# Force errors of a truncated Ewald sum: the Kolafa–Perram estimates

An Ewald sum writes the Coulomb force in a periodic cell as two series, one over pair distances and one over wave vectors. A simulation cuts off both series, and the omitted terms make up a force error. We derive the root-mean-square (rms) size of each omitted part and turn the results into a rule for choosing the parameters of the sum.

## 1. Premises and conventions

**P1. System.** A cubic cell of side $L$ and volume $V=L^3$ holds $N$ point charges $q_i$ with zero total charge and is repeated periodically. The medium has a uniform relative permittivity $\varepsilon_r$. We use SI units and write $C=1/(4\pi\varepsilon_0\varepsilon_r)$, so that an isolated pair has the energy $Cq_iq_j/r$. Setting $C=1$ gives the formulas in Gaussian units for vacuum.

**P2. Boundary condition.** The wave vectors are $\mathbf k=2\pi\mathbf m/L$, with $\mathbf m$ a triple of integers. The term $\mathbf k=0$ is left out, which defines the conducting boundary condition.

**P3. Cutoffs.** Both cutoffs are spherical. The real-space series keeps distances $r\le r_c$, with $r_c<L/2$. The reciprocal series keeps wave vectors with $k\le k_c=2\pi K/L$.

**P4. Uncorrelated charges.** The positions $\mathbf r_i$ are independent and uniformly distributed over the cell. Angle brackets denote the average over this distribution.

Let $\delta\mathbf F_i$ be the full force on charge $i$ minus the truncated force. The error measure is the rms length of this vector, and two sums over the charges will appear in it:

$$\Delta F^2=\frac1N\sum_{i=1}^N\left\langle|\delta\mathbf F_i|^2\right\rangle,\qquad Q_2=\sum_i q_i^2,\qquad Q_4=\sum_i q_i^4. \tag{1}$$

## 2. Splitting the Coulomb force

The Fourier transform of $1/r$ is $4\pi/k^2$. By P1 and P2, the periodic pair potential, without the factor $Cq_iq_j$, is therefore

$$\phi(\mathbf r)=\frac1V\sum_{\mathbf k\ne0}\frac{4\pi}{k^2}\,e^{i\mathbf k\cdot\mathbf r}.$$

Choose a splitting parameter $\alpha>0$, an inverse length, and consider the short-ranged function $\operatorname{erfc}(\alpha r)/r$. Its transform follows from doing the angular integral, integrating once by parts and using the cosine transform of a Gaussian:

$$\frac{4\pi}{k}\int_0^\infty\operatorname{erfc}(\alpha r)\sin kr\,dr=\frac{4\pi}{k^2}\left[1-\frac{2\alpha}{\sqrt\pi}\int_0^\infty e^{-\alpha^2r^2}\cos kr\,dr\right]=\frac{4\pi}{k^2}\left(1-e^{-k^2/4\alpha^2}\right).$$

The right side tends to $\pi/\alpha^2$ as $k\to0$. We write $4\pi/k^2$ as this transform plus the remainder $4\pi e^{-k^2/4\alpha^2}/k^2$. Poisson's summation formula turns the first part into a sum over periodic images, labelled by integer triples $\mathbf n$:

$$\phi(\mathbf r)=\sum_{\mathbf n}\frac{\operatorname{erfc}(\alpha|\mathbf r+\mathbf nL|)}{|\mathbf r+\mathbf nL|}-\frac{\pi}{\alpha^2V}+\frac{4\pi}{V}\sum_{\mathbf k\ne0}\frac{e^{-k^2/4\alpha^2}}{k^2}\cos(\mathbf k\cdot\mathbf r).$$

The constant removes the $\mathbf k=0$ term that the image sum contains, and it exerts no force. The interaction of a charge with its own images does not depend on its position, so it exerts no force either. With $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ and $\mathbf G=-\nabla\phi$, the force on charge $i$ is $\mathbf F_i=Cq_i\sum_{j\ne i}q_j\mathbf G(\mathbf r_{ij})$, where

$$\mathbf G(\mathbf r)=\sum_{\mathbf n}f(|\mathbf r+\mathbf nL|)\frac{\mathbf r+\mathbf nL}{|\mathbf r+\mathbf nL|}+\frac{4\pi}{V}\sum_{\mathbf k\ne0}\frac{\mathbf k}{k^2}e^{-k^2/4\alpha^2}\sin(\mathbf k\cdot\mathbf r), \tag{2}$$

$$f(r)=-\frac{d}{dr}\frac{\operatorname{erfc}(\alpha r)}{r}=\frac{\operatorname{erfc}(\alpha r)}{r^2}+\frac{2\alpha}{\sqrt\pi}\frac{e^{-\alpha^2r^2}}{r}. \tag{3}$$

The complete $\mathbf G$ is independent of $\alpha$, because $\phi$ was defined without it. The truncated series do depend on $\alpha$. Their Gaussian factors at the cutoffs are $e^{-s^2}$ and $e^{-t^2}$, with the dimensionless cutoffs

$$s=\alpha r_c,\qquad t=\frac{k_c}{2\alpha}.$$

## 3. From the omitted pair force to the rms error

Let $\mathbf g(\mathbf r)$ be the part of $\mathbf G$ that one of the cutoffs omits. The resulting error on charge $i$ is

$$\delta\mathbf F_i=Cq_i\sum_{j\ne i}q_j\,\mathbf g(\mathbf r_{ij}).$$

The function $\mathbf g$ is periodic. It is also odd, because both series in (2) are odd and the cutoffs of P3 are symmetric under inversion. Its average over the cell is therefore zero.

Squaring the error gives a double sum over partners $j$ and $l$:

$$\left\langle|\delta\mathbf F_i|^2\right\rangle=C^2q_i^2\sum_{j\ne i}\sum_{l\ne i}q_jq_l\left\langle\mathbf g(\mathbf r_{ij})\cdot\mathbf g(\mathbf r_{il})\right\rangle.$$

Hold $\mathbf r_i$ fixed. By P4 the separations from the other charges, folded back into the cell, are independent and uniform. For $j\ne l$ the average then factorises into two cell averages of $\mathbf g$, and it vanishes. For $j=l$ it equals $I/V$, where

$$I=\int_V|\mathbf g(\mathbf r)|^2\,d^3r.$$

Neither result depends on $\mathbf r_i$, so $\langle|\delta\mathbf F_i|^2\rangle=C^2q_i^2(Q_2-q_i^2)I/V$. Summing over $i$ and dividing by $N$, as (1) prescribes, gives

$$\Delta F^2=C^2\,\frac{Q_2^2-Q_4}{NV}\,I. \tag{4}$$

The term $Q_4$ removes the pairing of a charge with itself. For charges of equal magnitude, $Q_4/Q_2^2=1/N$. When $Q_4\ll Q_2^2$, equation (4) becomes

$$\Delta F^2\simeq\frac{C^2Q_2^2}{NV}\,I. \tag{5}$$

The many-particle problem is now reduced to one integral of the squared omitted pair force for each cutoff.

## 4. A bound on Gaussian tails

Both integrals will lead to the complementary error function, so we bound it first. Integration by parts gives, for $x>0$,

$$\int_x^\infty e^{-u^2}du=\frac{e^{-x^2}}{2x}-\int_x^\infty\frac{e^{-u^2}}{2u^2}\,du.$$

The last integral is positive, so the left side is less than $e^{-x^2}/2x$. Since $u\ge x$, the last integral is in turn less than $1/(2x^2)$ times that upper bound. Multiplying by $2/\sqrt\pi$ yields

$$\left(1-\frac1{2x^2}\right)\frac{e^{-x^2}}{\sqrt\pi\,x}<\operatorname{erfc}x<\frac{e^{-x^2}}{\sqrt\pi\,x}. \tag{6}$$

Replacing $x$ by $\sqrt2\,x$ and multiplying by $4\sqrt{2\pi}\,\alpha$ gives the form we need:

$$\left(1-\frac1{4x^2}\right)S(x)<4\sqrt{2\pi}\,\alpha\operatorname{erfc}(\sqrt2\,x)<S(x),\qquad S(x)=\frac{4\alpha}{x}\,e^{-2x^2}. \tag{7}$$

## 5. The real-space error

Define $\mathbf h(\mathbf r)=f(r)\,\mathbf r/r$ for $r>r_c$, and $\mathbf h=0$ otherwise. The omitted pair force is $\mathbf g(\mathbf r)=\sum_{\mathbf n}\mathbf h(\mathbf r+\mathbf nL)$, and its square is a double sum over images. The shifted cells fill space, so one of the two sums combines with the cell integral into an integral over all space:

$$I_{\rm real}=\sum_{\mathbf n}X_{\mathbf n},\qquad X_{\mathbf n}=\int\mathbf h(\mathbf r)\cdot\mathbf h(\mathbf r+\mathbf nL)\,d^3r.$$

### The direct term

For $\mathbf n=0$ we insert (3) and substitute $x=\alpha r$:

$$X_0=4\pi\int_{r_c}^\infty r^2f^2\,dr=4\pi\alpha\int_s^\infty\left[\frac{\operatorname{erfc}x}{x}+\frac{2}{\sqrt\pi}e^{-x^2}\right]^2dx.$$

Expanding the square gives three terms. Two of them form a derivative:

$$\frac{\operatorname{erfc}^2x}{x^2}+\frac{4}{\sqrt\pi}\frac{e^{-x^2}\operatorname{erfc}x}{x}=-\frac{d}{dx}\frac{\operatorname{erfc}^2x}{x}.$$

The third is $(4/\pi)e^{-2x^2}$, whose integral from $s$ to infinity is $\sqrt{2/\pi}\,\operatorname{erfc}(\sqrt2\,s)$. Hence

$$X_0=4\pi\alpha\,\frac{\operatorname{erfc}^2s}{s}+4\sqrt{2\pi}\,\alpha\operatorname{erfc}(\sqrt2\,s). \tag{8}$$

By (6), the first term lies between zero and $S(s)/s^2$. The second is bracketed by (7). Together they give

$$1-\frac1{4s^2}<\frac{X_0}{S(s)}<1+\frac1{s^2}. \tag{9}$$

For large $s$, the direct term therefore approaches $S(s)=4e^{-2\alpha^2r_c^2}/r_c$.

### The overlap of different images

Applying (6) to (3) shows that

$$|\mathbf h(\mathbf r)|\le Ae^{-\alpha^2r^2},\qquad A=\frac{2\alpha}{\sqrt\pi\,r_c}\left(1+\frac1{2s^2}\right).$$

The product of two such Gaussians is integrated by completing the square, $r^2+|\mathbf r+\mathbf nL|^2=2|\mathbf r+\mathbf nL/2|^2+n^2L^2/2$. This gives

$$|X_{\mathbf n}|\le A^2\left(\frac{\pi}{2\alpha^2}\right)^{3/2}e^{-\alpha^2n^2L^2/2}.$$

Summing over $\mathbf n\ne0$ and dividing by $S(s)$, we find that the overlap terms change $I_{\rm real}$ by at most $B\,S(s)$, where

$$B=\sqrt{\frac\pi8}\,\frac1s\left(1+\frac1{2s^2}\right)^2\sum_{\mathbf n\ne0}e^{-\alpha^2(n^2L^2-4r_c^2)/2}. \tag{10}$$

Every exponent is negative because $r_c<L/2$, so $B$ tends to zero as $\alpha$ grows at fixed $r_c$ and $L$. For $s^2\gg1$ and $B\ll1$ we have $I_{\rm real}\simeq S(s)$, and (5) gives the first Kolafa–Perram estimate:

$$\boxed{\Delta F_{\rm real}\simeq\frac{2CQ_2}{\sqrt{NVr_c}}\,e^{-\alpha^2r_c^2}} \tag{11}$$

It rests on P1–P4 and on the conditions $Q_4\ll Q_2^2$, $s^2\gg1$ and $B\ll1$.

## 6. The reciprocal-space error

From (2), the pair force omitted by the second cutoff is

$$\mathbf g(\mathbf r)=\sum_{k>k_c}\mathbf b_{\mathbf k}\sin(\mathbf k\cdot\mathbf r),\qquad\mathbf b_{\mathbf k}=\frac{4\pi}{V}\frac{\mathbf k}{k^2}e^{-k^2/4\alpha^2}.$$

The sum contains both $\mathbf k$ and $-\mathbf k$, and $\mathbf b_{-\mathbf k}=-\mathbf b_{\mathbf k}$. It can thus be written as the Fourier series $-i\sum\mathbf b_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$. Different plane waves are orthogonal over the cell, so Parseval's theorem gives

$$I_{\rm recip}=V\sum_{k>k_c}|\mathbf b_{\mathbf k}|^2=\frac{16\pi^2}{V}\sum_{k>k_c}\frac{e^{-k^2/2\alpha^2}}{k^2}=\frac4L\sum_{|\mathbf m|>K}\frac{e^{-2\pi^2m^2/\alpha^2L^2}}{m^2}. \tag{12}$$

To obtain a closed form we add one premise.

**P5. Continuum of wave vectors.** The sum in (12) is replaced by an integral, with one wave vector per volume $(2\pi/L)^3$ of reciprocal space.

A shell of thickness $dk$ then holds $4\pi k^2V\,dk/(2\pi)^3$ wave vectors. Its factor $k^2$ cancels the $1/k^2$ of the summand:

$$I_{\rm recip}\simeq\frac{16\pi^2\cdot4\pi}{(2\pi)^3}\int_{k_c}^\infty e^{-k^2/2\alpha^2}dk=8\int_{k_c}^\infty e^{-k^2/2\alpha^2}dk=4\sqrt{2\pi}\,\alpha\operatorname{erfc}(\sqrt2\,t). \tag{13}$$

By (7), this lies below $S(t)$ by a fraction smaller than $1/(4t^2)$. With $t=k_c/2\alpha$ we have $S(t)=(8\alpha^2/k_c)\,e^{-k_c^2/2\alpha^2}$. Inserting this into (5) gives the second Kolafa–Perram estimate:

$$\boxed{\Delta F_{\rm recip}\simeq CQ_2\,\alpha\sqrt{\frac{8}{NVk_c}}\;e^{-k_c^2/4\alpha^2}=\frac{2CQ_2\,\alpha}{L\sqrt{\pi NK}}\;e^{-\pi^2K^2/\alpha^2L^2}} \tag{14}$$

It rests on P1–P5 and on the conditions $Q_4\ll Q_2^2$ and $t^2\gg1$.

## 7. Choosing the parameters

The total error vector on each charge is the sum of the two partial errors. The rms measure (1) is a norm, so the triangle inequality holds whatever the correlation between them:

$$\Delta F_{\rm total}\le\Delta F_{\rm real}+\Delta F_{\rm recip}. \tag{15}$$

Written in the dimensionless cutoffs, (11) and (14) are the same function,

$$\Delta F\simeq2CQ_2\sqrt{\frac{\alpha}{NV}}\;\frac{e^{-x^2}}{\sqrt x},$$

taken at $x=s$ and $x=t$ respectively. This function decreases strictly with $x$. The two estimates are therefore equal precisely when $s=t$, that is, when $k_c=2\alpha^2r_c$.

Suppose $r_c$ is chosen and each part is allowed an error $F_{\rm tol}$, small enough for the logarithm below to be positive. Solving (11) for $\alpha$ and then imposing $s=t$ gives

$$\alpha=\frac1{r_c}\sqrt{\ln\frac{2CQ_2}{F_{\rm tol}\sqrt{NVr_c}}},\qquad K=\frac{\alpha^2r_cL}{\pi}. \tag{16}$$

Rounding $K$ upward lowers the estimate (14) and leaves (11) unchanged.

The prefactor $Q_2/\sqrt{NV}$ equals the mean squared charge times $\sqrt{N/V}$. If the cell is enlarged at fixed density and composition, the same $\alpha$, $r_c$ and $k_c$ thus give the same estimates, while $K$ grows in proportion to $L$.

## 8. Numerical illustration: a dilute 2:2 primitive model

The primitive model of MgSO₄ consists of equal numbers of hard spheres with charges $+2e$ and $-2e$ in a uniform dielectric. The hard cores are not part of the Ewald sum. We evaluate the errors for these charges with positions distributed according to P4.

Take $N$ = 500 ions at a salt concentration of 10 mol/m³, with an assumed relative permittivity of 80. The number density of ions is 1.20 × 10¹⁹ cm⁻³, the cell side is $L$ = 34.6 nm, and the mean spacing $d=(V/N)^{1/3}$ is 4.36 nm.

As the force scale we use the Coulomb force between two ions at this spacing, $F_0=4Ce^2/d^2$, which is 6.06 × 10⁻¹³ N. Since $Q_2=4Ne^2$, the estimates reduce to

$$\frac{\Delta F_{\rm real}}{F_0}\simeq2\sqrt{\frac{\alpha d}{s}}\,e^{-s^2},\qquad\frac{\Delta F_{\rm recip}}{F_0}\simeq2\sqrt{\frac{\alpha d}{t}}\,e^{-t^2}.$$

We choose $r_c$ = 15 nm, which is below $L/2$, and allow each part an error $F_{\rm tol}/F_0$ = 1 × 10⁻⁴. Equation (16) gives $\alpha$ = 0.203 nm⁻¹ and $K$ = 6.82, which we round up to 7. Then $k_c$ = 1.27 nm⁻¹, $s$ = 3.05 and $t$ = 3.13.

The table compares the two estimates with a direct evaluation of (4). That evaluation keeps $Q_4$, uses the closed form (8) in real space, and sums (12) term by term without P5.

| Part | Estimate, $\Delta F/F_0$ | Direct evaluation, $\Delta F/F_0$ | Direct / estimate |
|---|---|---|---|
| Real space | 1.00 × 10⁻⁴ | 1.03 × 10⁻⁴ | 1.03 |
| Reciprocal space | 6.06 × 10⁻⁵ | 6.19 × 10⁻⁵ | 1.02 |

Both estimates agree with the direct values to better than one part in ten. The overlap bound (10) is $B$ = 0.0029. Adding $B\,S(s)$ to $X_0$ and combining the two direct errors by (15) bounds the total rms error by 1.66 × 10⁻⁴ $F_0$, or 1.00 × 10⁻¹⁶ N. This is within the combined allowance of 2 × 10⁻⁴ $F_0$.

The plot below shows the estimates (11) and (14) and their sum as functions of $\alpha$, with the cutoffs held at $r_c$ = 15 nm and $K$ = 7. Raising $\alpha$ lowers the real-space error and raises the reciprocal one, so the sum has a narrow minimum close to their crossing, where $s=t$ and $\alpha$ = 0.206 nm⁻¹. The value from (16), at which the real-space estimate equals $F_{\rm tol}$, lies slightly to the left of the crossing because $K$ was rounded upward.

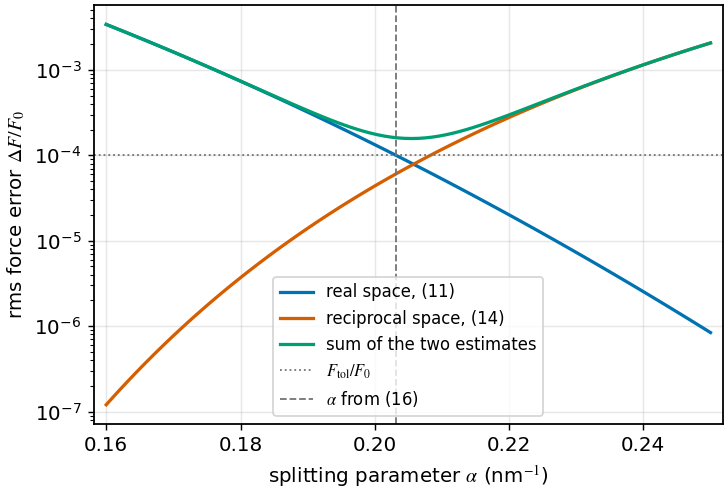

The permittivity cancels from $\Delta F/F_0$. The same parameters and the same table therefore hold for uncorrelated defects of charge $\pm2e$ in a model gate oxide with the same density and cell. With an assumed relative permittivity of 20 for that oxide, the force scale is 2.42 × 10⁻¹² N and the total rms error is at most 4.01 × 10⁻¹⁶ N.